How do I derive the view factor from a point on a wafer to a coaxial disc, and what does it say about radial uniformity?

In a chemical vapour deposition reactor, a wafer of 150 mm diameter lies face up, 100 mm below a quartz window of 200 mm diameter. Wafer and window are parallel and share one axis. I want to know what fraction of the radiation leaving a small patch of the wafer reaches the window, as a function of the distance r of the patch from the axis. For the patch at the centre I get a²/(a² + h²), where a is the window radius and h the gap. Away from the centre, the distance to a point of the window depends on the azimuth, and I am stuck with a double integral. Is there a closed form, and how is it obtained step by step? And how do I get from it to the difference in heat loss between the centre and the edge of the wafer?

Answer

For diffuse surfaces with a transparent gas between them, the fraction is

  F(r) = ½ [ 1 − (h² + r² − a²) / √((h² + r² + a²)² − 4r²a²) ].

It equals your a²/(a² + h²) at r = 0 and decreases with r. If the window and the surrounding wall are black, each at its own uniform temperature, the radiative loss of an isothermal grey wafer is a linear function of F(r), so F fixes the shape of the radial profile of that loss.

1. Premises and conventions

P1. Geometry. The wafer is a flat disc of radius b in the plane z = 0. The window is a flat disc of radius a in the plane z = h, with h > 0. Both are centred on the z axis, and nothing stands between them.

P2. Propagation. Radiation travels along straight rays, and the gas neither absorbs, emits nor scatters it. The radiance I, the power per unit solid angle and per unit area normal to the ray, summed over all wavelengths, is then constant along a ray.

P3. Diffuse surfaces. The radiance leaving a surface element, emitted and reflected parts together, is the same in every direction of the hemisphere that the element faces.

The view factor F(r) is defined as the fraction of the power leaving an element dA of the wafer's upper face, at radius r, that arrives directly at the window. The notation ∫[p,q] means an integral from p to q. Sections 2 to 7 rest on P1 to P3; the thermal premises are added in sections 8 and 9.

2. From the radiance to a double integral

Let θ be the angle between a ray and the normal of dA. The element presents the projected area cos θ dA to that ray, so the power it sends into a solid angle dΩ is I cos θ dA dΩ. By P3, I can be taken outside any integral over directions. A ring of directions between θ and θ + dθ has the solid angle 2π sin θ dθ, so the power sent into the whole hemisphere is

  I dA · 2π ∫[0,π/2] cos θ sin θ dθ = π I dA.

Dividing the power sent towards the window by this total gives

  F = (1/π) ∫ cos θ dΩ,   (1)

where the integral covers the directions that meet the window. The radiance has cancelled, so F is a property of the geometry.

Now replace the integral over directions by one over the window's area. A window element dA′ at distance s, whose normal makes the angle θ′ with the connecting line, subtends dΩ = cos θ′ dA′/s². The integrand of (1) becomes cos θ cos θ′ dA′/(πs²).

By rotational symmetry we may put the wafer element at (r, 0, 0). A point of the window is (ρ cos φ, ρ sin φ, h), with 0 ≤ ρ ≤ a and 0 ≤ φ < 2π, and its area element is dA′ = ρ dρ dφ. The squared distance between the two points is

  s² = (ρ cos φ − r)² + ρ² sin²φ + h² = h² + r² + ρ² − 2rρ cos φ.

Both normals are parallel to the z axis, and the connecting line rises by h over the length s. Hence cos θ = cos θ′ = h/s, and the integrand is h² dA′/(πs⁴). With the abbreviations

  A = h² + r² + ρ²,   B = 2rρ,

the view factor is

  F(r) = (h²/π) ∫[0,a] ρ dρ ∫[0,2π] dφ / (A − B cos φ)².   (2)

Since A − B = h² + (r − ρ)² is positive, A > B ≥ 0 throughout. The integrand is therefore continuous and bounded, and the two integrations can be done one after the other.

3. The integral over the azimuth

Start with the first power of the denominator, and treat A and B as independent parameters:

  J(A, B) = ∫[0,2π] dφ / (A − B cos φ).

The integrand is symmetric about φ = π, so J is twice the integral from 0 to π. Substitute t = tan(φ/2), which runs from 0 to ∞ and gives

  cos φ = (1 − t²)/(1 + t²),   dφ = 2 dt/(1 + t²).

The factors 1 + t² cancel, leaving

  J = 4 ∫[0,∞] dt / [(A − B) + (A + B)t²].

The rescaling t = v √((A − B)/(A + B)) turns this into 4/√(A² − B²) times the integral of 1/(1 + v²) from 0 to ∞. That integral is π/2, so

  J = 2π / √(A² − B²).   (3)

The squared denominator follows by differentiation, because the derivative of 1/(A − B cos φ) with respect to A is −1/(A − B cos φ)². Differentiating under the integral sign is allowed, since the integrand and this derivative are continuous for A > B and the interval is finite. Thus

  ∫[0,2π] dφ / (A − B cos φ)² = −∂J/∂A = 2πA / (A² − B²)^(3/2).   (4)

4. The integral over the window radius

Insert (4) into (2) and change to the variable u = ρ², for which ρ dρ = du/2. The numerical factors combine as (1/π) · 2π · ½ = 1, so

  F(r) = h² ∫[0,a²] (u + h² + r²) du / Q(u)^(3/2),   (5)

where Q stands for A² − B². Expanding it and completing the square in u gives two equivalent forms:

  Q(u) = (u + h² + r²)² − 4r²u = (u + h² − r²)² + 4h²r².   (6)

The second form shows that dQ/du = 2(u + h² − r²).

The integrand of (5) is a linear function divided by the 3/2 power of a quadratic. Try an antiderivative of the form G(u) = (u + k)/√Q, with a constant k still to be chosen. The quotient rule gives

  dG/du = [Q − (u + k)(u + h² − r²)] / Q^(3/2).

With the second form of (6), the numerator is

  (h² − r² − k)(u + h² − r²) + 4h²r².

Choose k = −h² − r², which makes the first bracket equal to 2h². The numerator is then

  2h²(u + h² − r²) + 4h²r² = 2h²(u + h² + r²),

which is 2h² times the numerator in (5). We have found

  G(u) = (u − h² − r²)/√Q(u),   dG/du = 2h²(u + h² + r²)/Q^(3/2).   (7)

Equation (5) therefore reads F = ½[G(a²) − G(0)]. At the lower limit Q(0) = (h² + r²)², whose positive root is h² + r², so G(0) = −1. At the upper limit the first form of (6) gives Q(a²) = (h² + r² + a²)² − 4r²a². Together,

  F(r) = ½ [ 1 − (h² + r² − a²) / √((h² + r² + a²)² − 4r²a²) ].   (8)

No step assumed r < a. The result holds for every r ≥ 0, including wafer elements that lie farther from the axis than the rim of the window.

5. Equivalent forms and limits

Call the numerator and the square root in (8)

  N = h² + r² − a²,   D = √((h² + r² + a²)² − 4r²a²).

The difference of their squares is D² − N² = 4a²(h² + r²) − 4r²a² = 4a²h². Hence

  F = ½(1 − N/D),   D² = N² + 4a²h².   (9)

It follows that |N| < D, and so 0 < F < 1, as a fraction of the emitted power must satisfy.

The ratio N/D is the cosine of an angle. Take the plane that contains the axis and the wafer element. It cuts the rim of the window at two points, and the vectors from the element to these points have the horizontal and vertical components (a − r, h) and (−a − r, h). Their scalar product is r² − a² + h² = N. The product of their squared lengths is

  [h² + (a − r)²][h² + (a + r)²] = (h² + r² + a²)² − 4r²a² = D².

If γ is the angle between the two vectors, then cos γ = N/D, and

  F = ½(1 − cos γ) = sin²(γ/2).   (10)

The view factor is thus fixed by the angle under which the element sees that one diameter of the window. In particular F = ½ where γ is a right angle, that is, where r² + h² = a².

At the centre, N = h² − a² and D = h² + a², so

  F(0) = ½ [1 − (h² − a²)/(h² + a²)] = a²/(a² + h²).   (11)

This agrees with (2) evaluated directly at r = 0. There B = 0, the azimuth contributes 2π, and what remains is 2h² ∫[0,a] ρ dρ/(h² + ρ²)² = 1 − h²/(h² + a²).

For a window of unbounded size, a → ∞ at fixed r and h, the ratio N/D tends to −1 and F tends to 1: the window fills the hemisphere.

For a closing gap, h → 0, we have N → r² − a² and D → |r² − a²|. Then F tends to 1 for r < a and to 0 for r > a. Directly below the rim, at r = a, equation (9) gives F = ½[1 − h/√(h² + 4a²)], which tends to ½.

For a small or distant window, multiply numerator and denominator of F = (D − N)/(2D) by D + N and use (9):

  F = 2a²h² / [D(D + N)].   (12)

As a → 0, both D and N tend to h² + r², so F/a² tends to h²/(h² + r²)². This is the integrand h²/(πs⁴) of section 2, taken at the window's centre and multiplied by the area πa². As h → ∞ at fixed a and r, both D/h² and N/h² tend to 1, so Fh²/a² tends to 1 whatever the value of r.

6. The radial profile

The radius enters (9) through x = r². We have dN/dx = 1 and, from D² = N² + 4a²h², dD/dx = N/D. Therefore

  d(N/D)/dx = (D² − N²)/D³ = 4a²h²/D³,

and

  dF/dx = −2a²h²/D³,   dF/dr = −4a²h²r/D³.   (13)

The slope is zero on the axis and negative for every r > 0. On the wafer, F has its largest value at the centre and its smallest at the edge. Its full range, and that range relative to the centre value, are

  ΔF = F(0) − F(b),   U = ΔF/F(0).

A second differentiation gives d²F/dx² = 6a²h²N/D⁵. Taking both derivatives at x = 0, where D = a² + h² and N = h² − a², and dividing by (11), we obtain the Taylor expansion

  F(r)/F(0) = 1 − 2h²r²/(a² + h²)² + 3h²(h² − a²)r⁴/(a² + h²)⁴ + O(r⁶).   (14)

The profile starts as an inverted parabola. Because (a² + h²)² − 4a²h² = (a² − h²)² is not negative, the coefficient 2h²/(a² + h²)² is at most 1/(2a²), and it reaches that value at h = a. For a given window, the relative curvature at the centre is therefore greatest when the gap equals the window radius. At that same gap the r⁴ term vanishes.

The r² term of F itself has the magnitude 2a²h²r²/(a² + h²)³. Its derivative with respect to h² is proportional to a² − 2h², with a positive factor, so the absolute curvature at the centre is greatest at h = a/√2.

For a wafer smaller than the window, b < a, the limits of section 5 show that U tends to zero at both extremes of the gap. As h → 0, F tends to 1 over the whole wafer. As h → ∞, F tends to zero, while F(b)/F(0) tends to 1. Since U is positive in between, it has a maximum at some finite gap, and widening the gap can either raise or lower U, depending on the starting point.

The plot below shows F(r) from (8) for your window radius a = 100 mm and four gaps, continued beyond the wafer edge at b = 75 mm. At h = 10 mm, F stays close to 1 over the wafer and drops steeply only near the rim of the window, while at h = 200 mm it is small and varies slowly. The two intermediate gaps, including your h = 100 mm, give a larger drop from the centre to the edge of the wafer than either of these.

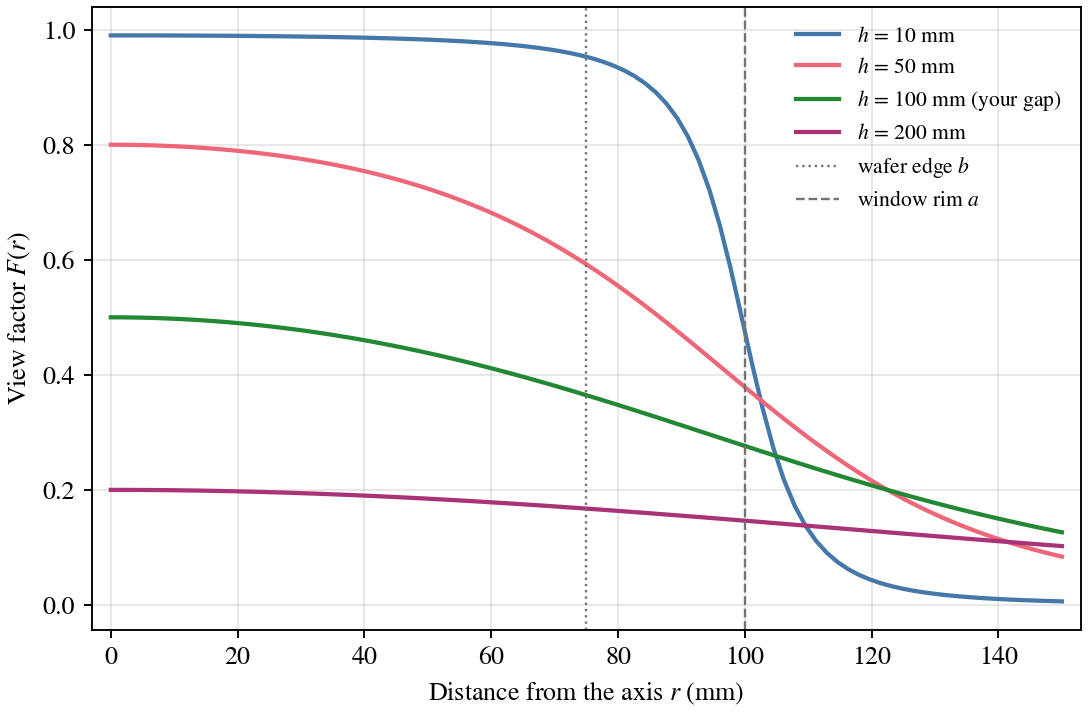

7. The mean over the wafer

If the power leaving the wafer per unit area is uniform, the fraction of the total that reaches the window is the area average

  Fₘ = (1/(πb²)) ∫[0,b] F(r) 2πr dr = (1/b²) ∫[0,b²] F dx.

Since dD/dx = N/D, equation (9) can be written F = ½ d(x − D)/dx, and the integral follows at once. With D = a² + h² at the lower limit,

  Fₘ = [a² + b² + h² − √((a² + b² + h²)² − 4a²b²)] / (2b²).   (15)

The square bracket is unchanged when a and b are exchanged. The mean view factor Fₘ′ from the window to the wafer is the same expression with the two radii exchanged, so

  πb² Fₘ = πa² Fₘ′,

which is the reciprocity theorem for this pair of surfaces.

8. From the view factor to the heat loss

Two more premises turn the geometry into a heat flux.

P4. Surroundings. The window is modelled as an opaque black disc at the uniform temperature T₁. Every ray that leaves the wafer's upper face and misses the window ends on a black wall at the uniform temperature T₂.

P5. Wafer. The wafer is opaque, grey and diffuse, with emissivity ε > 0 and local temperature T. By Kirchhoff's law its absorptivity is also ε.

By the Stefan–Boltzmann law, with σ its constant, a black surface emits σT⁴ per unit area. By the hemisphere integral of section 2, its radiance is σT⁴/π. Under P2 the wafer element therefore receives the radiance σT₁⁴/π from the directions of the window and σT₂⁴/π from all others. The flat wafer does not see itself, and what it emits or reflects is absorbed by the black surfaces and does not return.

The irradiation H, the power arriving per unit area, is the integral of the incoming radiance times cos θ dΩ. By (1), the integral of cos θ dΩ is πF over the window, which leaves π(1 − F) for the rest of the hemisphere. Hence

  H(r) = σ [F(r) T₁⁴ + (1 − F(r)) T₂⁴].   (16)

Let q be the net radiative flux from the upper face, counted positive when the wafer loses heat. It is the emitted flux εσT⁴ minus the absorbed flux εH:

  q(r) = εσ F(r)(T⁴ − T₁⁴) + εσ [1 − F(r)](T⁴ − T₂⁴).   (17)

The first term is the direct exchange with the window and the second that with the wall. On an isothermal wafer with T ≠ T₁, the first term is proportional to F(r), so its magnitude falls from centre to edge by the fraction U. The part of the view that the window loses is taken over by the wall. Subtracting (17) at the centre from (17) at radius r, the terms in T⁴ cancel:

  q(r) − q(0) = εσ (T₁⁴ − T₂⁴) [F(0) − F(r)].   (18)

This is the link between the view factor and the radial non-uniformity. The shape of the profile is the geometric function F(0) − F(r), and its amplitude is εσ(T₁⁴ − T₂⁴), which does not contain the wafer temperature. With a window warmer than the wall, the edge loses more heat than the centre. With a window colder than the wall, the centre loses more. With T₁ = T₂ the loss is uniform, however much F varies.

Because (17) is linear in F, the total loss of an isothermal wafer is πb² times (17) with F replaced by Fₘ.

9. The temperature profile under uniform heating

P6. Heating. The wafer is in a steady state and receives a uniform net power p > 0 per unit area through its lower face. No heat passes to the gas or through the rim, so all of this power leaves as radiation from the upper face.

First suppose that no heat flows along the wafer, and call the resulting temperature Θ(r). Each element then balances separately, p = εσΘ⁴ − εH, which gives

  σΘ(r)⁴ = p/ε + H(r).   (19)

Taking the difference between centre and edge and using (16),

  Θ(0)⁴ − Θ(b)⁴ = (T₁⁴ − T₂⁴) ΔF.   (20)

Both p and ε have dropped out of this difference of fourth powers.

Now let the wafer conduct heat along its plane, with a constant sheet conductance K > 0 (thermal conductivity times thickness) and a temperature T(r) that is uniform through the thickness. Fourier's law adds a conduction term to the balance:

  K (d²T/dr² + (1/r) dT/dr) + p = εσT⁴ − εH(r),

with dT/dr = 0 at r = 0 by symmetry and at r = b by P6. Eliminating p with (19) gives

  K (d²T/dr² + (1/r) dT/dr) = εσ (T⁴ − Θ⁴).   (21)

Take T₁ > T₂, so that Θ decreases with r. At the point where T is largest, dT/dr = 0, whether that point is the centre, the rim or in between, and d²T/dr² ≤ 0. On the axis the bracket in (21) becomes 2 d²T/dr², so in each case the left side is not positive. At that point, therefore, T ≤ Θ ≤ Θ(0). At the point where T is smallest, the same argument with the inequalities reversed gives T ≥ Θ ≥ Θ(b). Consequently

  Θ(b) ≤ T(r) ≤ Θ(0)   (22)

over the whole wafer. Under P1 to P6, the spread Θ(0) − Θ(b) obtained from (20) is an upper bound on the temperature spread for any K.

10. Numerical illustration

Your dimensions are a = 100 mm, b = 75 mm and h = 100 mm. The gap equals the window radius, so N = r², and (9) reduces to

  F(r) = ½ [1 − r²/√(r⁴ + 4a⁴)].

At the centre F(0) = ½. At the edge N = 56.25 cm² and D = 207.8 cm², so the window's diameter is seen under γ = 74.3° and F(b) = 0.3646. The range is ΔF = 0.1354, and the relative drop is U = 27.1 %. The parabola in (14) gives 0.3594 at the edge, overstating the drop by 3.9 %. From (15), the mean is Fₘ = 0.4310.

For the heat flow, take these assumed parameters of a model reactor: a wafer emissivity ε = 0.7, a wafer temperature T = 1000 K, a window temperature T₁ = 600 K and a wall temperature T₂ = 300 K. The window is the black disc of P4, so the fluxes and temperatures below belong to this model and are no statement about quartz. Equations (8) and (17) give:

  centre:  F = 0.5000,  q = 3.696 W/cm²
  r = 25 mm:  F = 0.4844,  q = 3.704 W/cm²
  r = 50 mm:  F = 0.4380,  q = 3.726 W/cm²
  r = 75 mm:  F = 0.3646,  q = 3.761 W/cm²

The upper face loses 659 W in total. From centre to edge, the exchange with the window falls by 0.468 W/cm² and the exchange with the wall rises by 0.533 W/cm². The net increase, in agreement with (18), is 0.065 W/cm². To hold the model wafer isothermal, the heating must therefore be 1.77 % stronger at the edge than at the centre.

If the heating is instead uniform, with p = 3.696 W/cm² so that Θ(0) = 1000 K, equation (20) gives Θ(b) = 995.9 K. Without lateral conduction the edge of the model wafer is 4.1 K colder than its centre, and by (22) the spread with lateral conduction is no larger than this.